\section*{Zero-order desorption from two-dimensional phase coexistence}

An adsorbed layer can consist of dense islands surrounded by a dilute gas of adsorbed atoms. While the two phases remain in mutual equilibrium, the total coverage sets how much area each phase occupies, and the temperature sets the state of each phase. The derivation below turns this fact into a desorption flux that does not depend on coverage, and then finds the Arrhenius energy of that flux.

\subsection*{Premises and conventions}

Coverage $n$ is the number of adsorbed atoms per unit area. The island phase has density $n_i$ and the dilute phase has density $n_d<n_i$. The areas per atom are $a_i=1/n_i$ and $a_d=1/n_d$. Lower-case thermodynamic quantities are per atom, $k$ is the Boltzmann constant, $N_A$ the Avogadro constant, $R=N_Ak$, and $m$ is the mass of one atom. The premises are:
\begin{enumerate}
\item The substrate is inert and uniform. All adsorbed atoms belong to one of the two phases, and island edges contribute neither free energy nor atoms.
\item Atoms exchange between the phases fast enough to keep them in equilibrium while desorption proceeds.
\item The vapour is an ideal gas of single atoms.
\item An atom arriving from a vapour at the surface temperature sticks with probability $S$. This probability is the same on both phases and independent of temperature; the first of these conditions is relaxed once below.
\item The desorption flux depends on the temperature and the state of the adsorbed layer, not on the vapour above it. During desorption into vacuum no atom returns.
\end{enumerate}

\subsection*{Step 1: temperature fixes the state of both phases}

Let $F$ be the free energy of one adsorbed phase, with that of the bare substrate subtracted. With spreading pressure $\phi$, chemical potential $\mu$, entropy $\Sigma$, area $A$ and atom number $N$,
\begin{equation}
dF=-\Sigma\,dT-\phi\,dA+\mu\,dN .
\end{equation}
For a uniform phase, $F$ is proportional to system size at fixed $T$ and $N/A$, so Euler's theorem gives $F=-\phi A+\mu N$. Differentiating this form, subtracting the first and dividing by $N$ gives
\begin{equation}
d\mu=-s\,dT+a\,d\phi ,\qquad s=\Sigma/N,\quad a=A/N .
\label{eq:gd}
\end{equation}
Coexistence requires equal $T$, equal $\phi$ and
\begin{equation}
\mu_i(T,\phi)=\mu_d(T,\phi).
\label{eq:coex}
\end{equation}
At fixed $T$, the difference $\mu_i-\mu_d$ has the slope $a_i-a_d<0$ with respect to $\phi$. It therefore passes through zero at most once in the range where $n_d<n_i$. Hence $\phi$, $n_i$, $n_d$ and the common chemical potential are functions of $T$ alone.

If islands cover the area fraction $f$, counting atoms gives
\begin{equation}
n=f\,n_i+(1-f)\,n_d,\qquad f=\frac{n-n_d}{n_i-n_d}.
\label{eq:lever}
\end{equation}
A change of $n$ at fixed $T$ changes $f$ and leaves both phases as they were.

\subsection*{Step 2: the equilibrium vapour and its impingement flux}

For the vapour at pressure $p$,
\begin{equation}
d\mu_g=-s_g\,dT+\frac{kT}{p}\,dp .
\label{eq:gas}
\end{equation}
At fixed $T$, $\mu_g$ rises strictly with $p$. Equality with the common chemical potential of Step 1 thus defines one pressure $p_{\mathrm{eq}}(T)$, which is independent of $n$.

The vapour density is $p/(kT)$. Integrating the Maxwell distribution over velocities $v$ directed toward the surface gives the number of arrivals per area and time:
\begin{equation}
\Phi=\frac{p}{kT}\int_0^\infty v\sqrt{\frac{m}{2\pi kT}}\;e^{-mv^2/(2kT)}\,dv
=\frac{p}{\sqrt{2\pi mkT}} .
\label{eq:imp}
\end{equation}
The last step uses $\int_0^\infty v\,e^{-mv^2/(2kT)}dv=kT/m$.

\subsection*{Step 3: from equilibrium to desorption into vacuum}

In equilibrium with vapour at $p_{\mathrm{eq}}$, the coverage is constant, so the desorption flux $J$ equals the sticking flux. Suppose first that the sticking probabilities on the two phases are $S_i$ and $S_d$. Then
\begin{equation}
J=\left[f S_i+(1-f)S_d\right]\frac{p_{\mathrm{eq}}(T)}{\sqrt{2\pi mkT}} .
\end{equation}
At fixed $T$ this depends on coverage through $f$ unless $S_i=S_d$. With the common value $S$ of premise 4,
\begin{equation}
J(T)=\frac{S\,p_{\mathrm{eq}}(T)}{\sqrt{2\pi mkT}} .
\label{eq:J}
\end{equation}
Now remove the vapour. By premise 2 the layer keeps its coexistence state, and by premise 5 the desorption flux is unchanged. Since no atom returns,
\begin{equation}
\frac{dn}{dt}=-J(T),\qquad n_d<n<n_i .
\end{equation}
The right-hand side contains no power of $n$: desorption is of zero order. At constant temperature, an initial coverage $n_0$ falls linearly, and the islands vanish when $n=n_d$, after the time
\begin{equation}
t_c=\frac{n_0-n_d}{J}.
\label{eq:time}
\end{equation}
In a temperature ramp, layers with different initial coverages have the same flux at the same temperature as long as each contains both phases.

\subsection*{Step 4: temperature dependence of the pressure}

Define the enthalpy per atom as $h=\mu+Ts$. For an adsorbed phase this equals $u+\phi a$, where $u$ is the energy per atom. From \eqref{eq:gd} and \eqref{eq:gas},
\begin{align}
d\!\left(\frac{\mu_i}{T}\right)&=-\frac{h_i}{T^2}\,dT+\frac{a_i}{T}\,d\phi, \label{eq:ghi}\\
d\!\left(\frac{\mu_g}{T}\right)&=-\frac{h_g}{T^2}\,dT+k\,d\ln p .
\end{align}
Along the coexistence line the two left-hand sides are equal. Multiplication by $T^2/dT$ gives
\begin{equation}
kT^2\frac{d\ln p_{\mathrm{eq}}}{dT}=h_g-h_i+a_iT\frac{d\phi}{dT}.
\label{eq:cc1}
\end{equation}
The last term is present because the spreading pressure changes along the line. To find it, write \eqref{eq:ghi} for the dilute phase as well and equate the two adsorbed phases:
\begin{equation}
T\frac{d\phi}{dT}=\frac{h_d-h_i}{a_d-a_i}.
\label{eq:clap}
\end{equation}
Since $a_i/(a_d-a_i)=n_d/(n_i-n_d)$, insertion into \eqref{eq:cc1} yields
\begin{equation}
kT^2\frac{d\ln p_{\mathrm{eq}}}{dT}=h_g-h_i+\frac{n_d}{n_i-n_d}\,(h_d-h_i).
\label{eq:cc2}
\end{equation}

\subsection*{Step 5: the Arrhenius energy}

The molar Arrhenius energy is the local slope
\begin{equation}
E=-R\,\frac{d\ln J}{d(1/T)}=RT^2\frac{d\ln J}{dT}.
\end{equation}
For constant $S$, \eqref{eq:J} gives $\ln J=\ln p_{\mathrm{eq}}-\tfrac12\ln T+\text{const}$. The term $-\tfrac12\ln T$ contributes $-RT/2$. Let $\Delta H_{\mathrm{sub}}=N_A(h_g-h_i)$ be the molar sublimation enthalpy of the island phase at coexistence. With \eqref{eq:cc2},
\begin{equation}
E=\Delta H_{\mathrm{sub}}-\frac{RT}{2}+\frac{n_d}{n_i-n_d}\,N_A(h_d-h_i).
\label{eq:E}
\end{equation}
In the dilute limit $n_d/n_i\to0$ with $h_d-h_i$ bounded, the last term vanishes:
\begin{equation}
E=\Delta H_{\mathrm{sub}}-\frac{RT}{2}.
\label{eq:Edil}
\end{equation}
Of the two adsorbed phases, only the islands contribute their enthalpy in this limit, because the spreading-pressure term in \eqref{eq:cc1} vanishes.

\subsection*{Numerical illustration: a model of Au islands on Ru}

Take atoms with the mass of gold, $m=$ 196.97 amu, at $T=$ 1100 K. The other parameters are assumed, so the results belong to the model and are not measured properties of Au on Ru.

The island phase is incompressible, with an assumed density $n_i=$ 1.4 × 10¹⁵ cm$^{-2}$. Each island atom has the energy $-\varepsilon_i$ relative to an atom at rest in the vapour, with an assumed $\varepsilon_i=$ 3.5 eV, and three classical vibrations of assumed frequency $\nu=$ 3 × 10¹² s$^{-1}$. An atom in the dilute phase has the energy $-\varepsilon_d$, with an assumed $\varepsilon_d=$ 2.6 eV, one classical vibration of the same frequency normal to the surface, and free motion in the plane. The dilute phase is an ideal two-dimensional gas, so $\phi=n_dkT$. Atoms have no internal degrees of freedom, and the assumed sticking probability is $S=$ 1.

A classical oscillator has the partition function $kT/(h_P\nu)$, where $h_P$ is the Planck constant. With $\lambda=h_P/\sqrt{2\pi mkT}$, the chemical potentials are
\begin{align}
\mu_i&=-\varepsilon_i+3kT\ln\frac{h_P\nu}{kT}+\frac{\phi}{n_i},\\
\mu_d&=-\varepsilon_d+kT\ln\frac{h_P\nu}{kT}+kT\ln(n_d\lambda^2),\\
\mu_g&=kT\ln\frac{p\lambda^3}{kT}.
\end{align}
Let $x=n_d/n_i$. Then $\phi/(n_ikT)=x$, and $\mu_i=\mu_d$ becomes
\begin{equation}
x\,e^{-x}=\frac{2\pi m\nu^2}{n_ikT}\,e^{-(\varepsilon_i-\varepsilon_d)/(kT)} .
\end{equation}
The root with $x<1$ is the one that satisfies $n_d<n_i$; it is $x=$ 0.00659. Setting $\mu_g=\mu_i$ gives
\begin{equation}
p_{\mathrm{eq}}=\frac{(2\pi m)^{3/2}\nu^3}{(kT)^{1/2}}\,e^{x-\varepsilon_i/(kT)} ,
\end{equation}
which evaluates to 5.99 × 10⁻⁵ Pa. Equation \eqref{eq:J} then gives $J=$ 3.39 × 10¹³ cm$^{-2}$\,s$^{-1}$, or $J/n_i=$ 0.0242 s$^{-1}$.

For two initial coverages, \eqref{eq:lever} and \eqref{eq:time} give the initial island fraction and the duration of zero-order desorption:
\begin{center}
\begin{tabular}{cccc}
$n_0/n_i$ & initial $f$ & $J/n_i$ (s$^{-1}$) & $t_c$ (s)\\
\hline
0.8 & 0.799 & 0.0242 & 32.8\\
0.4 & 0.396 & 0.0242 & 16.3
\end{tabular}
\end{center}
The flux is the same in both rows; the lower coverage reaches the end of coexistence sooner.

For the Arrhenius energy, apply $h=\mu-T\,\partial\mu/\partial T$, at fixed $\phi$ for the adsorbed phases and at fixed $p$ for the vapour:
\begin{equation}
h_i=-\varepsilon_i+3kT+\frac{\phi}{n_i},\qquad
h_d=-\varepsilon_d+3kT,\qquad
h_g=\frac52kT .
\end{equation}
These give $\Delta H_{\mathrm{sub}}=$ 333.07 kJ/mol and $RT/2=$ 4.57 kJ/mol. The dilute-limit result \eqref{eq:Edil} is therefore 328.49 kJ/mol. The last term of \eqref{eq:E} adds 0.58 kJ/mol, which is smaller than $RT/2$, and the full Arrhenius energy of the model is $E=$ 329.07 kJ/mol.

How far can the dilute-limit result be trusted as the temperature rises? The plot compares it with the full Arrhenius energy and with $\Delta H_{\mathrm{sub}}$, for fixed $n_i=$ 1.4 × 10¹⁵ cm$^{-2}$, $\varepsilon_i=$ 3.5 eV, $\varepsilon_d=$ 2.6 eV, $\nu=$ 3 × 10¹² s$^{-1}$ and constant $S$. The two results nearly coincide at the cold end, but the dilute limit keeps falling while the full $E$ passes through a shallow minimum and finally exceeds $\Delta H_{\mathrm{sub}}$, where the last term of \eqref{eq:E} outweighs $RT/2$.

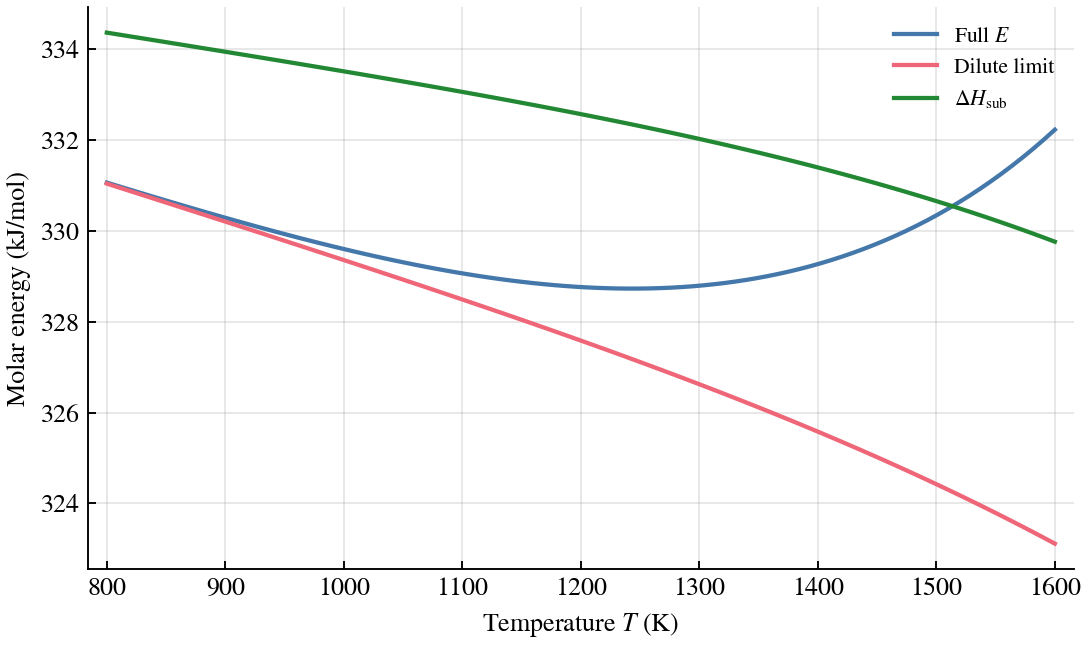

